RESULT UNDER COMMENT. A metal film fills 0 < z < d and carries current along x, parallel to its faces. If d is much greater than the mean free path λ, the current density at the face z = 0 is j(0) = j₀(1+p)/2. Here p is the specularity of that face and j₀ is the bulk current density in the same field. Going inward, j rises to j₀ within a few λ.

COMMENT 1, on "the current density": which model is meant
The premises are a degenerate free-electron gas with Fermi speed v, a single relaxation time τ, λ = vτ, and a weak uniform field E along x. A fraction p of the electrons striking z = 0 has v_z reversed and v_x kept; the rest leaves with no drift. The face z = d has specularity q. Both p and q are independent of angle.

With electron charge −e, write the distribution as f₀ + g. To first order in E,

v_z ∂g/∂z + g/τ = eE v_x ∂f₀/∂ε.

The bulk solution is g₀ = eEτ v_x ∂f₀/∂ε. Put g = g₀h, ζ = z/λ, κ = d/λ, and let μ in (0, 1] be |v_z|/v. Electrons moving away from z = 0 (h₊) and towards it (h₋) obey

μ ∂h₊/∂ζ + h₊ = 1,  −μ ∂h₋/∂ζ + h₋ = 1.

The current weights each direction by v_x², which after averaging over azimuth is proportional to 1−μ². Hence

j/j₀ = (3/4) ∫₀¹ (1−μ²)(h₊+h₋) dμ.

COMMENT 2, on the absence of E, e and τ: dimensional analysis
The scaled equations contain ζ and κ, and the face conditions add p and q. Therefore

j(z)/(σ₀E) = function of (z/λ, d/λ, p, q),

where σ₀ is the bulk conductivity. Multiplying z, d and λ by a common factor changes nothing. Temperature acts on this ratio through λ if p and q are held fixed. In the limit κ → ∞ at z = 0 no length is left, so the answer can depend on p and q alone. The next comment shows that q drops out as well.

COMMENT 3, on the factor (1+p)/2: where the half comes from
The face conditions are h₊ = p h₋ at ζ = 0 and h₋ = q h₊ at ζ = κ. The first gives

j(0)/j₀ = (3/4)(1+p) ∫₀¹ (1−μ²) h₋(0) dμ.

In a thick film the arriving electrons have forgotten the far face, so h₋(0) = 1. The integral is 2/3 and the result is (1+p)/2. A diffuse face therefore halves the current density: arriving electrons carry their full bulk drift, departing ones carry none.

For any thickness, set t = exp(−κ/μ). The solutions h₊ = 1 − A exp(−ζ/μ) and h₋ = 1 − B exp(−(κ−ζ)/μ), put into the face conditions, give

h₋(0) = (1−t)(1+qt)/(1−pqt²).  (a)

COMMENT 4, on "much greater than λ": how much is enough
Define the recovery function

Φ(x) = (3/2) ∫₀¹ (1−μ²) exp(−x/μ) dμ,  Φ(0) = 1.

Since 1/μ ≥ 1, Φ(x) ≤ exp(−x). Expression (a) lies between 1−t and 1, so for every p and q

[(1+p)/2][1 − Φ(κ)] ≤ j(0)/j₀ ≤ (1+p)/2.

The error of the thick-film value is thus exponentially small in d/λ. Expanding (a) in t gives its leading form for q < 1:

j(0)/j₀ ≈ [(1+p)/2][1 − (1−q)Φ(κ)].

If q = 1, (a) becomes (1−t²)/(1−pt²), which is the expression for a film of thickness 2d with two faces of specularity p. The leading correction is then (1−p)Φ(2κ) in place of (1−q)Φ(κ).

COMMENT 5, on "recovers": the profile and its two ends
For κ → ∞ the departing electrons have h₊ = 1 − (1−p)exp(−ζ/μ), so

j(z)/j₀ = 1 − [(1−p)/2] Φ(z/λ).

Specularity sets the depth of the dip, not its shape.

Close to the face, differentiate Φ:

Φ′(x) = −(3/2) ∫₀¹ (1/μ − μ) exp(−x/μ) dμ.

As x → 0 the first part of the integral tends to −ln x − γ, with γ Euler's constant, and the second to 1/2. Integrating from Φ(0) = 1,

Φ(x) ≈ 1 − (3/2)x[ln(1/x) + 1/2 − γ],  x ≪ 1.

For p < 1 the current density leaves its surface value with infinite slope. The logarithm comes from grazing electrons, which regain their drift within a depth of order μλ.

Far from the face, substitute μ = 1/(1+u):

Φ(x) = (3/2) exp(−x) ∫₀^∞ [(1+u)⁻² − (1+u)⁻⁴] exp(−xu) du.

The bracket begins 2u − 7u², hence

Φ(x) ≈ 3 exp(−x)/x² · (1 − 7/x),  x ≫ 7.

The coefficient 7 sets the crossover to this form: at x = 7 the first correction equals the leading term. At a depth of a few λ the integral itself must be evaluated.

COMMENT 6, on confusing the surface value with the film average
The dip has a finite area. Exchanging the order of integration,

∫₀^∞ Φ dx = (3/2) ∫₀¹ (1−μ²)μ dμ = 3/8.

Each face removes as much current as a missing layer of thickness 3(1−p)λ/16, with q for p at the far face. For κ ≫ 1 the average is therefore

⟨j⟩/j₀ ≈ 1 − 3(2−p−q)λ/(16d).

This correction is algebraic in λ/d, while that of the surface value is exponential. The first moment ∫₀^∞ xΦ dx is 1/5, so the mean depth of the missing current is (1/5)/(3/8) λ = 8λ/15.

COMMENT 7, on the opposite limit, d ≪ λ
Fix p and q with pq < 1 and let κ → 0. For μ ≫ κ, expression (a) tends to κ(1+q)/[μ(1−pq)]. The integral over μ, cut off near μ = κ, gives the leading logarithm

j(0)/j₀ ≈ (3/4) · (1+p)(1+q)/(1−pq) · κ ln(1/κ).

This is symmetric in p and q: to this order both faces carry the same current density, even if one is diffuse and the other nearly specular. The factor (1+p)/2 no longer separates them.

For two diffuse faces the profile at any thickness is j/j₀ = 1 − [Φ(ζ) + Φ(κ−ζ)]/2. With L = ln(1/κ), the small-x form of Φ supplies the constants beside the logarithm:

surface: (3/4)κ(L + 1/2 − γ)
average: (3/4)κ(L + 1 − γ)
midplane: (3/4)κ(L + 1/2 + ln 2 − γ)

The three ratios tend to 1 as κ → 0, but only as fast as 1/L.

COMMENT 8, on nearly specular faces
Let p = q = 1−η with η ≪ 1 and η ≪ κ. Then (a) is (1−t)/(1−pt) ≈ 1 − ηt/(1−t), and

1 − j(0)/j₀ ≈ η{1/2 + (3/2) ∫₀¹ (1−μ²) t/(1−t) dμ}.

For κ ≫ 1 this is η/2, the thick-film value. For η ≪ κ ≪ 1, use t/(1−t) ≈ μ/κ − 1/2. The integral term becomes 3/(8κ) − 1/2, the halves cancel, and the deficit is 3η/(8κ). The two limiting forms are equal at κ = 3/4.

The film average has the deficit 3η/(8κ) at every κ in this order, because each face contributes (3/4)η ∫₀¹ (1−μ²)(μ/κ) dμ = 3η/(16κ). So in the range η ≪ κ ≪ 1 surface and average agree, and the dip at the face has disappeared.

COMMENT 9, on where the crossovers lie for diffuse faces
With p = q = 0 the surface value is [1 − Φ(κ)]/2. One root, Φ(x) = 1/2, then answers two questions. It is the depth, in units of λ, at which half of the dip of a thick film has healed, and it is the thickness at which the surface current density has fallen to half its thick-film value. The root is x = 0.190.

The average falls to half the bulk value at d/λ = 0.456. As the film is thinned, the average reaches half of its own thick-film limit first and the surface value follows.

COMMENT 10, on numbers: a film of 200 nm at 300 K
Take a model wiring-metal film with a diffuse oxide interface, p = 0. Its mean free path at this temperature is assumed to be 20 nm, and its far face is assumed diffuse, q = 0. The numbers belong to this model, for which κ = 10.

Depth z (nm) | j/j₀
0 | 0.500
10 | 0.879
20 | 0.953
40 | 0.991
60 | 0.9978

The relative error of the value 1/2 at the face is Φ(κ) = 7.9 × 10⁻⁷. Half of the dip has healed at 3.81 nm, and j is within one hundredth of j₀ from 39.2 nm inward, up to the mirror-image layer at the far face. The two faces together act as a missing layer of 7.50 nm, so the average is 0.963 of the bulk value.

Now keep the film and lengthen the assumed mean free path to 200 nm, so that κ = 1. The surface ratio becomes 0.453, the midplane ratio 0.758 and the average 0.684. The surface value has moved by less than a tenth of itself, although no part of the film reaches the bulk current density any more. The two halves of the result thus rest on different conditions: the value (1+p)/2 is assured by Φ(d/λ) ≪ 1, whereas a bulk-like interior between diffuse faces needs Φ(d/2λ) ≪ 1.

The surface current density keeps to its thick-film value down to smaller d/λ than the midplane value or the film average does. All three are plotted as ratios to j₀ for two diffuse faces, p = q = 0, and the vertical lines mark the 200 nm film with mean free paths of 200 nm and 20 nm. Between these lines the surface curve is nearly flat, while the other two climb clearly towards the bulk value.

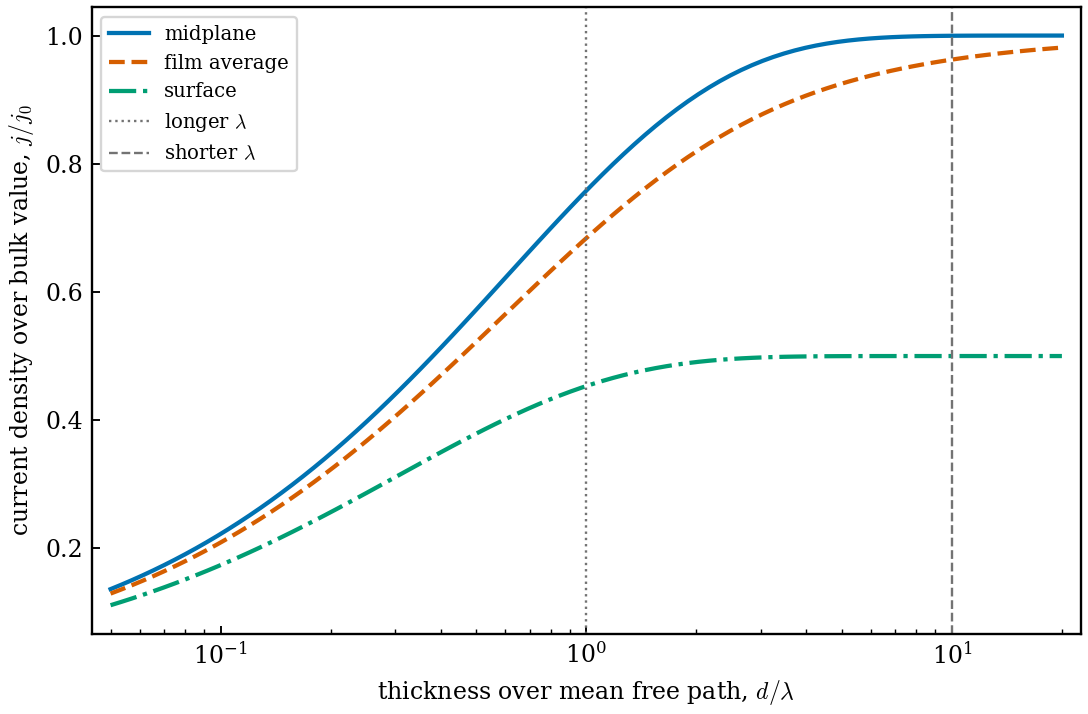

